\section*{Static condensation of immobile clusters in the Newton matrix}

\subsection*{Premises}

A model of arsenic--vacancy clustering and its solution by Newton's method rest here on four premises.
\begin{enumerate}
\item Two species are mobile: an arsenic monomer of concentration $a$ and a vacancy of concentration $v$. They are uncharged in the model, obey Fick's law with constant diffusivities $D_a,D_v>0$, and do not cross the outer boundary.
\item The clusters $\mathrm{As}_n\mathrm{V}$, of concentrations $c_n$ with $n=1,\dots,N$, do not move.
\item A cluster changes size by capturing or emitting one monomer, with mass-action kinetics, constant capture coefficients $k_n>0$ and constant emission rates $b_n>0$. The free vacancy is the foot of the chain, $c_0\equiv v$.
\item The Newton matrix is evaluated at a state with $a\ge0$ in every mesh cell.
\end{enumerate}
The net rate of the step $\mathrm{As}_{n-1}\mathrm{V}+\mathrm{As}\rightleftharpoons\mathrm{As}_n\mathrm{V}$ is
\begin{equation}
R_n=k_n\,a\,c_{n-1}-b_n c_n,\qquad n=1,\dots,N,
\label{eq:rate}
\end{equation}
and $R_{N+1}=0$ closes the chain. Every step consumes a monomer, the first step also consumes a vacancy, and cluster $n$ is made by step $n$ and consumed by step $n+1$. Hence
\begin{equation}
\frac{\partial a}{\partial t}=D_a\nabla^2a-\sum_{n=1}^N R_n,\qquad
\frac{\partial v}{\partial t}=D_v\nabla^2v-R_1,\qquad
\frac{\partial c_n}{\partial t}=R_n-R_{n+1}.
\end{equation}

\subsection*{The discrete equations}

Cover a two-dimensional domain with a connected mesh of $P$ cells of areas $\Omega_i$, such that the line joining the centres of two neighbouring cells is perpendicular to their common edge. Let $w_{ij}=w_{ji}>0$ be the length of that edge divided by the distance between the centres. Average the diffusion term over a cell, apply the divergence theorem, and replace each normal derivative by a difference quotient. The operator $-\nabla^2$ becomes the matrix $L$, with
\begin{equation}
(La)_i=\frac{1}{\Omega_i}\sum_{j\sim i}w_{ij}(a_i-a_j),\qquad
\sum_i\Omega_i(La)_i=0,
\label{eq:lap}
\end{equation}
where $j\sim i$ runs over the neighbours of cell $i$. The second relation holds because each interior edge contributes twice, with opposite signs.

Evaluate the rates in each cell from that cell's own concentrations, and take a backward Euler step of length $h$ from known values marked ``old''. The new values make these residuals vanish:
\begin{equation}
\begin{aligned}
F_{a,i}&=a_i-a_i^{\rm old}+hD_a(La)_i+h\sum_{n=1}^N R_{n,i},\\
F_{v,i}&=v_i-v_i^{\rm old}+hD_v(Lv)_i+hR_{1,i},\\
F_{n,i}&=c_{n,i}-c_{n,i}^{\rm old}-h\,(R_{n,i}-R_{n+1,i}).
\end{aligned}
\label{eq:res}
\end{equation}
Collect the mobile unknowns of a cell in the column $u_i=(a_i,v_i)^{\mathsf T}$ and its clusters in the column $c_i$, with residuals $F^m_i$ and $F^c_i$. A symbol without the cell index, in an equation for the whole mesh, is the stack of these columns. One Newton iteration solves
\begin{equation}
J\begin{pmatrix}\delta u\\ \delta c\end{pmatrix}
=\begin{pmatrix}J_{mm}&J_{mc}\\ J_{cm}&J_{cc}\end{pmatrix}
\begin{pmatrix}\delta u\\ \delta c\end{pmatrix}
=-\begin{pmatrix}F^m\\ F^c\end{pmatrix},
\label{eq:newton}
\end{equation}
where $J$ is the derivative of the residuals with respect to the unknowns, and adds the corrections to the current state. There are $(N+2)P$ equations.

\begin{quote}
\textbf{Predict.} Which of the four blocks of $J$ contain entries that link two different cells?
\end{quote}

In \eqref{eq:res} the values of a neighbouring cell enter through $L$ and through no other term. The matrix $L$ acts on mobile unknowns and stands in mobile residuals, so all links between cells lie in $J_{mm}$. With $D=\operatorname{diag}(D_a,D_v)$ and the Kronecker symbol $\delta_{ij}$, the blocks belonging to cells $i$ and $j$ are
\begin{equation}
\begin{aligned}
(J_{mm})_{ij}&=A_i\delta_{ij}+hL_{ij}D,&\qquad (J_{mc})_{ij}&=C_i\delta_{ij},\\
(J_{cm})_{ij}&=B_i\delta_{ij},&\qquad (J_{cc})_{ij}&=T_i\delta_{ij}.
\end{aligned}
\label{eq:blocks}
\end{equation}
The local matrices $A_i$, $B_i$, $C_i$ and $T_i$ have sizes $2\times2$, $N\times2$, $2\times N$ and $N\times N$.

\subsection*{The local matrices}

Work in one cell and drop its index. Define the dimensionless numbers
\begin{equation}
\alpha_n=hk_na,\qquad \beta_n=hb_n,\qquad \gamma_n=hk_nc_{n-1},
\end{equation}
and set all three to zero for $n=N+1$. The product rule applied to \eqref{eq:rate} gives
\begin{equation}
h\,\delta R_n=\gamma_n\,\delta a+\alpha_n\,\delta c_{n-1}-\beta_n\,\delta c_n .
\label{eq:dR}
\end{equation}

\begin{quote}
\textbf{Predict.} Every step of the chain involves the monomer. Does that make $T$ a full matrix?
\end{quote}

It does not, because $a$ is a mobile unknown and its column belongs to $B$. Inserting \eqref{eq:dR} for steps $n$ and $n+1$ into the cluster residual yields
\begin{equation}
\delta F_n=-\alpha_n\delta c_{n-1}+(1+\beta_n+\alpha_{n+1})\,\delta c_n
-\beta_{n+1}\delta c_{n+1}+(\gamma_{n+1}-\gamma_n)\,\delta a .
\end{equation}
Thus $T$ is tridiagonal:
\begin{equation}
T_{n,n-1}=-\alpha_n,\qquad T_{nn}=1+\beta_n+\alpha_{n+1},\qquad T_{n,n+1}=-\beta_{n+1}.
\end{equation}
For $n=1$ the term $-\alpha_1\delta c_0$ is $-\alpha_1\delta v$ and goes into $B$. Summing \eqref{eq:dR} over $n$ gives the reaction part of the monomer row, and its case $n=1$ gives that of the vacancy row. The remaining matrices are therefore
\begin{equation}
\begin{aligned}
B_{na}&=\gamma_{n+1}-\gamma_n,\qquad B_{nv}=-\alpha_1\delta_{n1},\\
C_{an}&=\alpha_{n+1}-\beta_n,\qquad C_{vn}=-\beta_1\delta_{n1},\\
A&=\begin{pmatrix}1+\sum_{n}\gamma_n&\alpha_1\\ \gamma_1&1+\alpha_1\end{pmatrix}.
\end{aligned}
\end{equation}

\subsection*{Solving along the chain}

Eliminating the clusters requires $T$ to be invertible. Apply Gaussian elimination from the top. If row $n-1$ has been reduced and has pivot $p_{n-1}$, adding $\ell_n=\alpha_n/p_{n-1}$ times that row to row $n$ removes the entry $-\alpha_n$. The pivots obey
\begin{equation}
p_1=1+\beta_1+\alpha_2,\qquad
p_n=1+\beta_n+\alpha_{n+1}-\frac{\alpha_n\beta_n}{p_{n-1}} .
\end{equation}

\begin{quote}
\textbf{Predict.} The last term is negative and grows with the time step. Can a long step drive a pivot to zero? Try the variable $e_n=p_n-\alpha_{n+1}$.
\end{quote}

In this variable $e_n=1+\beta_n(p_{n-1}-\alpha_n)/p_{n-1}$, and the bracket is $e_{n-1}$. The recurrence loses its subtraction:
\begin{equation}
e_1=1+\beta_1,\qquad e_n=1+\beta_n\frac{e_{n-1}}{p_{n-1}},\qquad p_n=e_n+\alpha_{n+1}.
\label{eq:piv}
\end{equation}
Premises 3 and 4 give $\alpha_n\ge0$ and $\beta_n>0$. Then $e_1\ge1$, and $e_{n-1}\ge1$ implies $p_{n-1}\ge1$ and hence $e_n\ge1$. By induction every pivot is at least 1, so
\begin{equation}
\det T=\prod_{n=1}^N p_n\ge1
\end{equation}
for every $h>0$, and no row exchange is needed to avoid a zero pivot.

To solve $Tx=r$, apply the same row operations to $r$, which turns it into $z$, and then substitute backwards:
\begin{equation}
\begin{aligned}
z_1&=r_1,&\qquad z_n&=r_n+\ell_nz_{n-1},\\
x_N&=z_N/p_N,&\qquad x_n&=(z_n+\beta_{n+1}x_{n+1})/p_n .
\end{aligned}
\label{eq:sweep}
\end{equation}

\subsection*{Condensation}

The block-diagonal matrix $J_{cc}$ is invertible because each $T_i$ is. The second block row of \eqref{eq:newton} can therefore be solved for the cluster correction:
\begin{equation}
\delta c=-J_{cc}^{-1}\left(F^c+J_{cm}\,\delta u\right).
\label{eq:back}
\end{equation}
Substituting this into the first block row leaves an equation for the mobile correction,
\begin{equation}
S\,\delta u=-g,\qquad
S=J_{mm}-J_{mc}J_{cc}^{-1}J_{cm},\qquad
g=F^m-J_{mc}J_{cc}^{-1}F^c .
\label{eq:schur}
\end{equation}
This elimination is called static condensation, and $S$ is the Schur complement of $J_{cc}$.

\begin{quote}
\textbf{Predict.} Has the Newton iteration been changed? Could $S$ be singular where $J$ is not?
\end{quote}

Multiplying out the blocks confirms the factorisation
\begin{equation}
J=\begin{pmatrix}I&J_{mc}J_{cc}^{-1}\\ 0&I\end{pmatrix}
\begin{pmatrix}S&0\\ J_{cm}&J_{cc}\end{pmatrix},
\qquad \det J=\det S\,\prod_{i=1}^P\det T_i ,
\end{equation}
where $I$ is an identity matrix. The product of the $\det T_i$ is positive, so $S$ is invertible if and only if $J$ is. In that case \eqref{eq:schur} and \eqref{eq:back} return the unique solution of \eqref{eq:newton}. From the same starting state the condensed and the uncondensed method produce the same iterates. No assumption of cluster equilibrium has entered.

\begin{quote}
\textbf{Predict.} Does $S$ link any two cells that $J_{mm}$ did not link?
\end{quote}

The inverse of a block-diagonal matrix is block diagonal, and so is a product of such matrices. By \eqref{eq:blocks}, the term subtracted from $J_{mm}$ lies within the diagonal blocks:
\begin{equation}
S_{ij}=G_i\,\delta_{ij}+hL_{ij}D,\qquad G_i=A_i-C_iT_i^{-1}B_i .
\label{eq:sparse}
\end{equation}
Each $2\times2$ matrix $A_i$ is replaced by $G_i$, and every block with $i\ne j$ keeps its value. The spatial sparsity is unchanged.

To see the role of premise 2, consider the block $K=I+hD_vL$ of a species that diffuses without reacting. Write $K=\Lambda-E$, where $\Lambda$ is the diagonal of $K$ and $E$ has positive entries for neighbouring cells and zeros elsewhere. By \eqref{eq:lap} each row of $\Lambda^{-1}E$ sums to less than 1, so the Neumann series
\begin{equation}
K^{-1}=\sum_{s=0}^{\infty}(\Lambda^{-1}E)^s\Lambda^{-1}
\end{equation}
converges. Its terms are nonnegative, and term $s$ has a positive entry $(i,j)$ whenever $s$ moves between neighbours lead from $i$ to $j$. On a connected mesh $K^{-1}$ therefore links every pair of cells, whereas $J_{cc}^{-1}$ links none.

\subsection*{The condensed block and conservation}

Cluster $n$ holds $n$ arsenic atoms and one vacancy. With the composition matrix
\begin{equation}
W=\begin{pmatrix}1&2&\cdots&N\\ 1&1&\cdots&1\end{pmatrix},
\end{equation}
the column $u_i+Wc_i$ lists the total arsenic and vacancy concentrations of cell $i$.

\begin{quote}
\textbf{Predict.} What becomes of the reaction terms in the combination $F^m_i+WF^c_i$?
\end{quote}

They cancel. Since $R_{N+1}=0$, the sums telescope to $\sum_n(R_n-R_{n+1})=R_1$ and $\sum_n n(R_n-R_{n+1})=\sum_nR_n$, which leaves
\begin{equation}
F^m_i+WF^c_i=(u_i+Wc_i)-(u_i+Wc_i)^{\rm old}+hD(Lu)_i .
\label{eq:cons}
\end{equation}
Differentiating with respect to $u_i$ and $c_i$, and removing the diffusion term from both sides, gives $A+WB=I$ and $C+WT=W$ in each cell. Define the $N\times2$ matrix $X$ and the column $y$ by
\begin{equation}
TX=-B,\qquad Ty=-F^c .
\label{eq:Xy}
\end{equation}
Then $G=A+CX=(I-WB)+(W-WT)X$, and the terms $-WB$ and $-WTX$ cancel. Likewise $g=F^m+Cy=F^m+Wy+WF^c$. The condensed quantities of a cell are
\begin{equation}
G=I+WX,\qquad g=F^m+W(F^c+y),\qquad \delta c=y+X\,\delta u .
\label{eq:final}
\end{equation}
So $y$ is the cluster correction at fixed mobile concentrations, $X$ is its response to a mobile correction, and $G$ is the response of the cell's totals to that correction.

The right side of \eqref{eq:cons} is affine in the unknowns, so one undamped Newton update makes it zero. Multiply it by $\Omega_i$, sum over cells and use \eqref{eq:lap}: after each such update $\sum_i\Omega_i(u_i+Wc_i)$ equals its old value, whether or not the iteration has converged.

\begin{quote}
\textbf{Predict.} At a fixed state the entries of $A-I$, $B$ and $C$ are proportional to $h$. Does $G$ grow without bound as $h\to\infty$?
\end{quote}

Write $T=I+hT'$ and $B=hB'$, so that $X=-(I/h+T')^{-1}B'$. The equation $T'\delta c+B'\delta u=0$ says $\delta R_n=\delta R_{n+1}$ for all $n$, and the closed end of the chain then forces every $\delta R_n=0$. For $\delta u=0$, equation \eqref{eq:dR} with $b_n>0$ gives in turn $\delta c_1=0$, $\delta c_2=0$, and so on. Hence $T'$ is invertible, and $X$ and $G$ have finite limits.

If the state is in local equilibrium, $k_nac_{n-1}=b_nc_n$ with $a,v>0$, dividing $\delta R_n=0$ by this common rate gives $\delta c_n/c_n=\delta a/a+\delta c_{n-1}/c_{n-1}$. Iterating down the chain, $\delta c_n/c_n=n\,\delta a/a+\delta v/v$, and
\begin{equation}
\lim_{h\to\infty}G=\begin{pmatrix}1+M_2/a&M_1/v\\ M_1/a&1+M_0/v\end{pmatrix},
\qquad M_s=\sum_{n=1}^N n^sc_n .
\end{equation}

\subsection*{The cost}

One iteration now has three stages. In each cell, compute the pivots \eqref{eq:piv}, solve \eqref{eq:Xy} by the sweeps \eqref{eq:sweep}, and form $G$ and $g$. Next solve $S\,\delta u=-g$ on the mesh. Finally recover $\delta c$ in each cell from \eqref{eq:final}.

\begin{quote}
\textbf{Predict.} How does the work in one cell grow with $N$? Count multiplications and divisions, taking the matrix entries and residuals as given.
\end{quote}

The numbers $e_n$ and $\ell_n$ take $3(N-1)$ operations. One forward sweep takes $N-1$ and one backward sweep $2N-1$, and there are three right-hand sides: two for $X$ and one for $y$. The products with $W$ take $3N$, since its second row needs additions alone, and the recovery takes $2N$. The total is
\begin{equation}
Q_{\rm cell}=3(N-1)+3(3N-2)+3N+2N=17N-9 ,
\end{equation}
which is linear in the chain length. Factorising $T$ as a full matrix would by itself take $\sum_{s=1}^{N-1}s(s+1)=(N^3-N)/3$ operations. The size and block pattern of $S$ do not depend on $N$.

For the mesh solve, take a rectangular mesh of $n_x$ columns with $n_y$ cells each, numbered column by column, with the $q$ unknowns of a cell stored together. A species couples to itself in the next column, so the half-bandwidth is $\mu=qn_y$. Suppose that band elimination proceeds without row exchanges and treats the band as full. Each of the $qP$ pivots then updates at most $\mu$ rows, at one division and $\mu$ multiplications per row, which bounds the factorisation by
\begin{equation}
Q_{\rm band}(q)=q^2Pn_y\,(qn_y+1)
\end{equation}
operations. Condensation replaces $Q_{\rm band}(N+2)$, cubic in $N$, by $Q_{\rm band}(2)+PQ_{\rm cell}$, linear in $N$.

\subsection*{Numerical illustration}

Divide a transistor cross-section into three columns and two rows of square cells of side $\Delta x=10$ nm, so that $\Omega_i=\Delta x^2$ and $w_{ij}=1$. The upper cells are source, channel and drain, and the lower cells are the body. The chain has $N=4$ members and the time step is $h=1$ s.

The following coefficients are assumed, so the results are those of the model: $D_a=10$ nm$^2$/s, $D_v=1000$ nm$^2$/s, $k_n=100$ nm$^3$/s for all $n$, and $(b_1,\dots,b_4)=(20,10,5,1)$ s$^{-1}$. Concentrations are given in units of $0.001$ nm$^{-3}$. The old state, which is also the starting iterate, has $v=1$ everywhere. Source and drain have $a=100$ and $(c_1,\dots,c_4)=(4,3,2,1)$. The other cells have $a=1$ and no clusters.

In the source cell $\alpha_1=\dots=\alpha_4=10$, and \eqref{eq:piv} gives the pivots $31$, $17.8$, $13.2$ and $1.24$, all above 1. Condensation replaces the local block $A$ by $G$:
\begin{equation}
A=\begin{pmatrix}2.000&10.000\\ 0.100&11.000\end{pmatrix},\qquad
G=\begin{pmatrix}1.974&5.988\\ 0.248&2.975\end{pmatrix}.
\end{equation}
At fixed $v$, an increment of mobile arsenic thus changes the total arsenic of this cell by $1.97$ times that increment in the linearised step. The mesh system shrinks from 36 to 12 unknowns, and $S$ has the same 20 nonzero blocks as $J_{mm}$. Solving it and recovering the clusters gives the first Newton iterate:
\begin{center}
\begin{tabular}{lccc}
\hline
Cell & $a$ & $v$ & $\sum_n nc_n$\\
\hline
Source or drain & 86.80 & 2.349 & 18.100\\
Channel & 14.31 & 2.248 & 0.075\\
Below source or drain & 8.29 & 2.201 & 0.046\\
Below channel & 3.13 & 2.176 & 0.021\\
\hline
\end{tabular}
\end{center}
The source clusters become $(1.30,0.889,0.796,3.16)$: $\mathrm{As}_4\mathrm{V}$ gains, the three smaller clusters lose, and mobile arsenic rises in the channel. These corrections satisfy the uncondensed system \eqref{eq:newton} with a relative residual below $10^{-9}$ in the Euclidean norm.

\begin{quote}
\textbf{Predict.} Summed over the six cells, the old totals are 244.00 for arsenic and 26.00 for vacancies. What are they after this single iteration?
\end{quote}

They are 244.00 and 26.00, as \eqref{eq:cons} requires.

Refine the same cross-section to $n_x=90$ and $n_y=60$. The uncondensed band count is then 4211 million operations. The condensed count is 156.8 million for the mesh plus 59 in each of the 5400 cells, smaller in total by a factor of 26.8.

The plot below shows the uncondensed count $Q_{\rm band}(N+2)$, the condensed count $Q_{\rm band}(2)+PQ_{\rm cell}$ and its part $PQ_{\rm cell}$ against the chain length $N$, with the mesh fixed at $n_x=90$ and $n_y=60$. The uncondensed count grows nearly as $(N+2)^3$, whereas the condensed count hardly changes. The work in the cells is linear in $N$ and stays far below that of the mesh solve, reaching only 5.8\% of it at $N=100$.

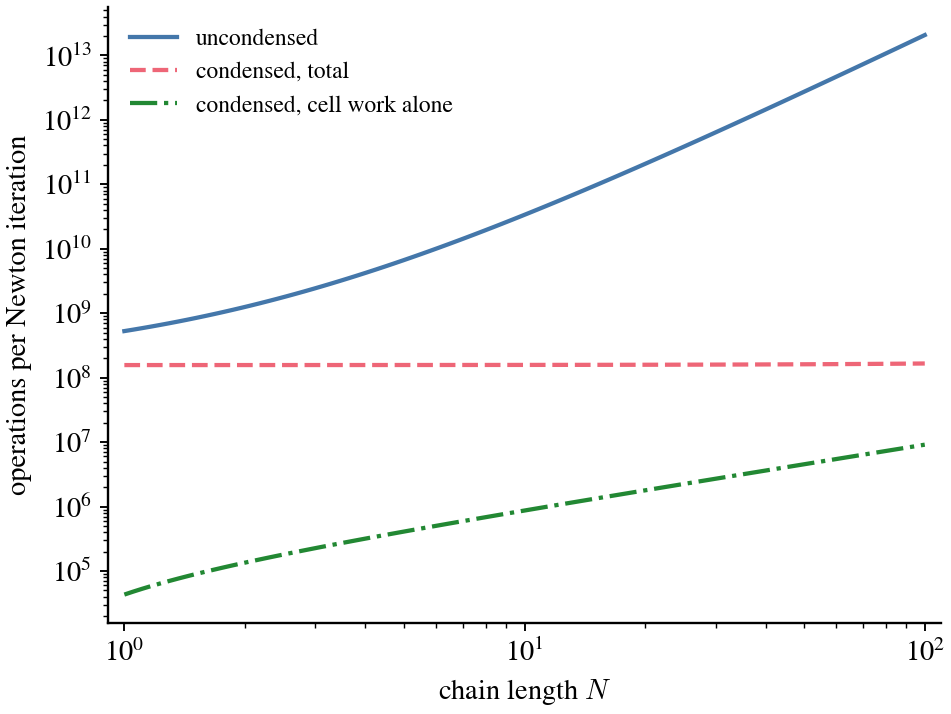

